APPENDIX: LENGTH AND BANDWIDTH TOLERANCE OF A SELF-IMAGING SPLITTER

Conventions. Fields vary as exp(−iωt), and a forward wave as exp(+iβz). The vacuum wavelength is λ, and k = 2π/λ. The multimode section is a slab with hard walls at x = ±W/2, where the field vanishes; W is its effective width and n its effective index. The vertical field profile is common to all modes, so diffraction acts along x alone. The section is lossless, and n depends neither on λ nor on W. The propagation constants are taken in parabolic form,

β = kn − κ²/(2kn),

where κ is the transverse wavenumber. Input and output modes are Gaussians of waist w0 (radius at which the field falls to 1/e), with unit power:

g(x) = [2/(πw0²)]^(1/4) exp(−x²/w0²).

The waist w0 is held fixed when λ changes. The common factor exp(iknz) is dropped throughout.

PROBLEM 1. THE TWOFOLD IMAGE

A field that is even in x enters the slab at z = 0. Find a length at which it has become two equal copies of itself, and locate the copies.

Solution. The even modes that vanish at the walls are cos(κx) with κ = mπ/W and m = 2j + 1, j = 0, 1, 2, … Write the input as

f(x) = Σ c_m cos(mπx/W), m odd.

After a distance z each term has gained the phase factor exp(−iφ_m), with

φ_m = κ²z/(2kn) = m²πλz/(4nW²).

Choose z = L with

L = nW²/(2λ).

Then φ_m = m²π/8. Since m² = 1 + 4j(j + 1), the phase factor is

exp(−iφ_m) = exp(−iπ/8) (−1)^(j(j+1)/2).

The signs run +, −, −, + and repeat with period 4 in j. The quantity √2 cos(mπ/4) has the same values in the same order, so

exp(−iφ_m) = exp(−iπ/8) √2 cos(mπ/4).

Insert this in the series and use 2 cos a cos b = cos(a + b) + cos(a − b):

u(x, L) = exp(−iπ/8) [f(x − W/4) + f(x + W/4)]/√2.

The copies are centred at x = ±W/4, and each carries half the power. Outside the slab f denotes the continuation given by its cosine series, which obeys f(x + W) = −f(x).

PROBLEM 2. OVERLAP OF A DEFOCUSED GAUSSIAN

A Gaussian g(x) travels a distance s from its waist without meeting a wall. It is then projected on a Gaussian g(x − δ) that has its waist in the plane of projection and is displaced sideways by δ. Find the power overlap η.

Solution. With the Fourier transform normalised so that it preserves power, the spectrum of g satisfies

|ĝ(κ)|² = [w0/√(2π)] exp(−κ²w0²/2).

Propagation multiplies ĝ by exp[−iκ²s/(2kn)]. Projection on the displaced mode adds a factor exp(iκδ). The amplitude overlap is therefore

C = ∫ |ĝ(κ)|² exp[iκδ − iκ²s/(2kn)] dκ.

Introduce the Rayleigh length and two dimensionless errors:

z_R = πnw0²/λ, q = s/(2z_R), d = δ/w0.

Because knw0² = 2z_R, the substitution t = κw0 gives

C = (1/√(2π)) ∫ exp[−(1 + iq)t²/2 + itd] dt
  = (1 + iq)^(−1/2) exp{−d²/[2(1 + iq)]}.

The integral runs over the whole line and converges because the real part of 1 + iq is positive. The squared modulus is

η = (1 + q²)^(−1/2) exp{−d²/(1 + q²)}.

For centred modes, δ = 0, this reduces to

η = [1 + (s/(2z_R))²]^(−1/2).

The exponent is −1/2 because the beam spreads in one transverse direction. The sign of s drops out, so a plane in front of the image and one behind it at equal distance give the same overlap. At |s| = 2z_R the overlap is 1/√2. For small s the loss 1 − η tends to s²/(8z_R²).

PROBLEM 3. FROM LENGTH ERROR TO DEFOCUS

The splitter has a Gaussian input at x = 0 and output modes g(x ∓ W/4). Its length differs from the image length L by s. Show that the total power in the two outputs is the η of Problem 2 with δ = 0.

Solution. To satisfy the wall conditions, continue the input as a row of Gaussians with alternating signs:

f(x) = Σ (−1)^p g(x − pW), p = …, −1, 0, 1, …

This function is even, changes sign under x → x + W, and vanishes at ±W/2. It thus has the cosine series of Problem 1. Inside the slab it equals g apart from the tails of its neighbours.

Propagation over L + s multiplies each cosine by a phase factor for L and one for s, and the two factors may be applied in either order. Apply s first. Each Gaussian in the row becomes g_s, the freely diffracted Gaussian of Problem 2. The factor for L then forms the two images:

u(x, L + s) = exp(−iπ/8) [f_s(x − W/4) + f_s(x + W/4)]/√2.

Here f_s is the row built from g_s. Project on g(x − W/4). The Gaussian centred at W/4 contributes C/√2 in modulus |C|/√2. The nearest others lie W/2 away. By Problem 2 with δ = W/2, the modulus of their overlap, relative to |C|, is

ε = exp{−W²/[8w0²(1 + q²)]}.

The premise of narrow modes is ε ≪ 1. These terms are then dropped, and the overlap integral is extended from the slab to the whole line. Each output receives η/2, so the two together receive

2 · |C|²/2 = η.

An image-length error therefore acts as a Gaussian defocus of the same length.

PROBLEM 4. WIDTH AND WAVELENGTH ERRORS

The splitter is cut to the length L that suits W and λ. Its width is in fact W + dW, and it is used at λ + dλ. Find the shift dz of the image plane and the defocus parameter q.

Solution. The image length is proportional to W²/λ when n is fixed. Its logarithmic differential is

dz/L = 2 dW/W − dλ/λ.

The device ends at s = −dz from the new image. Without expanding in the errors, q = s/(2z_R) at the new wavelength is

q = [W²/(4πw0²)] [(λ + dλ)/λ − (W + dW)²/W²].

The index has cancelled. The expression is linear in dλ, and to first order in dW it gives

|q| = [W²/(4πw0²)] |2 dW/W − dλ/λ|.

Errors of equal magnitude in their effect obey

|dλ|/λ = 2|dW|/W.

If dW and dλ have the same sign and this ratio, their image shifts cancel to first order. A width error alone gives

|q| = W|dW|/(2πw0²),

and for small q a defocus loss

1 − η ≈ W²dW²/(8π²w0⁴).

At given W, dW and w0 this loss depends neither on index nor on wavelength.

A width error also moves the images to ±(W + dW)/4. If the output guides stay at ±W/4, each has a lateral error of modulus |dW|/4, which enters η through d = |dW|/(4w0).

PROBLEM 5. TOLERANCES FOR A CHOSEN LOSS

An excess loss of A decibels is allowed. The outputs remain centred on their images. Find the permitted errors of length, wavelength and width, each taken alone.

Solution. The loss in decibels is

A = −10 log₁₀ η = 5 log₁₀(1 + q²).

Hence the largest permitted defocus parameter is

q_A = √(10^(A/5) − 1).

Insert this in the relations of Problems 2 and 4:

|dz| ≤ 2z_R q_A
|dλ| ≤ 4πλ(w0/W)² q_A
|dW| ≤ 2πw0² q_A/W.

The last bound is of first order in dW/W. The wavelength bound is a half-width, so the full band is twice as wide. At fixed w0, doubling W divides the permitted wavelength error by 4 and the permitted width error by 2.

PROBLEM 6. A SILICON 1×2 SPLITTER

A silicon splitter has waists of 700 nm and a width error of +20 nm. It is designed for λ = 1550 nm. The effective width is assumed to be 8000 nm and the effective slab index is assumed to be 2.8. The output guides keep their design positions. Find the excess loss, the equivalent wavelength error and the tolerances for an allowed loss of 0.1 dB.

Solution. The numbers below belong to this model splitter. Its design length and Rayleigh length are

L = nW²/(2λ) = 57.8 µm
z_R = πnw0²/λ = 2.78 µm.

The width error changes the image length by the fraction 2dW/W = 0.500 per cent. The shift of the image plane is

dz = 2L dW/W = 289 nm,

and the defocus parameter is

q = dz/(2z_R) = 0.0520.

The defocus overlap is η = (1 + q²)^(−1/2) = 0.99865. The corresponding loss is 0.135 per cent, or 0.00586 dB.

Each image also moves sideways by dW/4 = 5 nm. Taken alone, this costs 1 − exp(−d²) = 0.00510 per cent, less than a tenth of the defocus loss. A direct sum over the slab modes, with the changed width and the fixed output positions, gives a total loss of 0.140 per cent.

The wavelength error with the same defocus has the magnitude

|dλ| = 2λ dW/W = 7.75 nm.

Since the slab is too wide, raising the wavelength by this amount returns the image plane to the end of the splitter to first order. The sideways shift remains.

For an allowed loss of 0.1 dB, q_A = 0.217. With outputs centred on the images, the separate tolerances are

length: ±1.21 µm
wavelength: ±32.4 nm
width: ±83.5 nm.

At this q_A the neglected neighbour overlap of Problem 3 is ε = 1.7 × 10⁻⁷, which meets the premise of narrow modes. The 20 nm width error uses the fraction 0.24 of the width tolerance.

The excess loss is plotted against the wavelength error dλ for the design width and for a slab too wide by 20 nm, with w0 = 700 nm, W = 8000 nm, λ = 1550 nm and the output guides held at their design positions. The width error moves the minimum by about 7.75 nm towards longer wavelengths and leaves the width of the curve almost unchanged. The band within the allowed loss of 0.1 dB therefore moves with it, leaving less room on the short-wavelength side and more on the other.

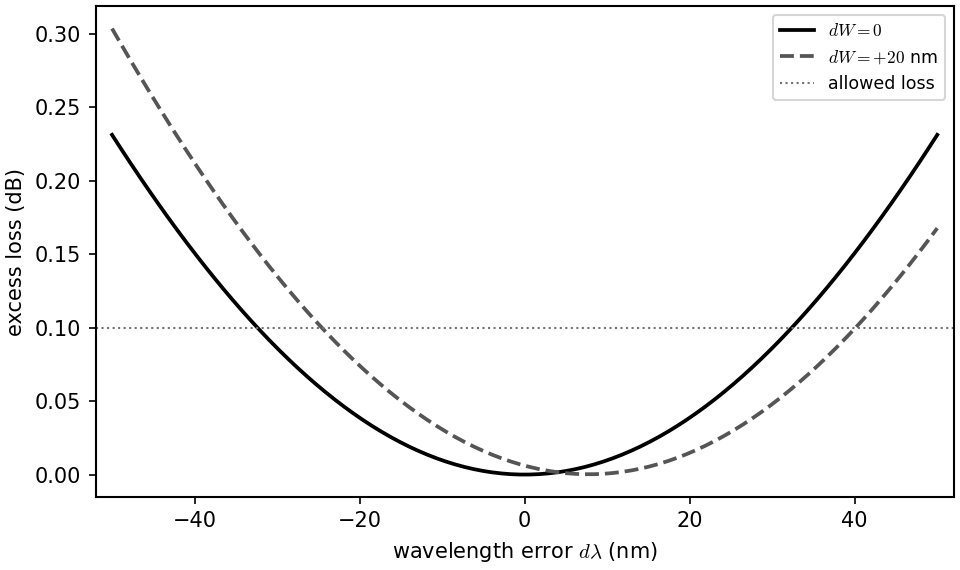

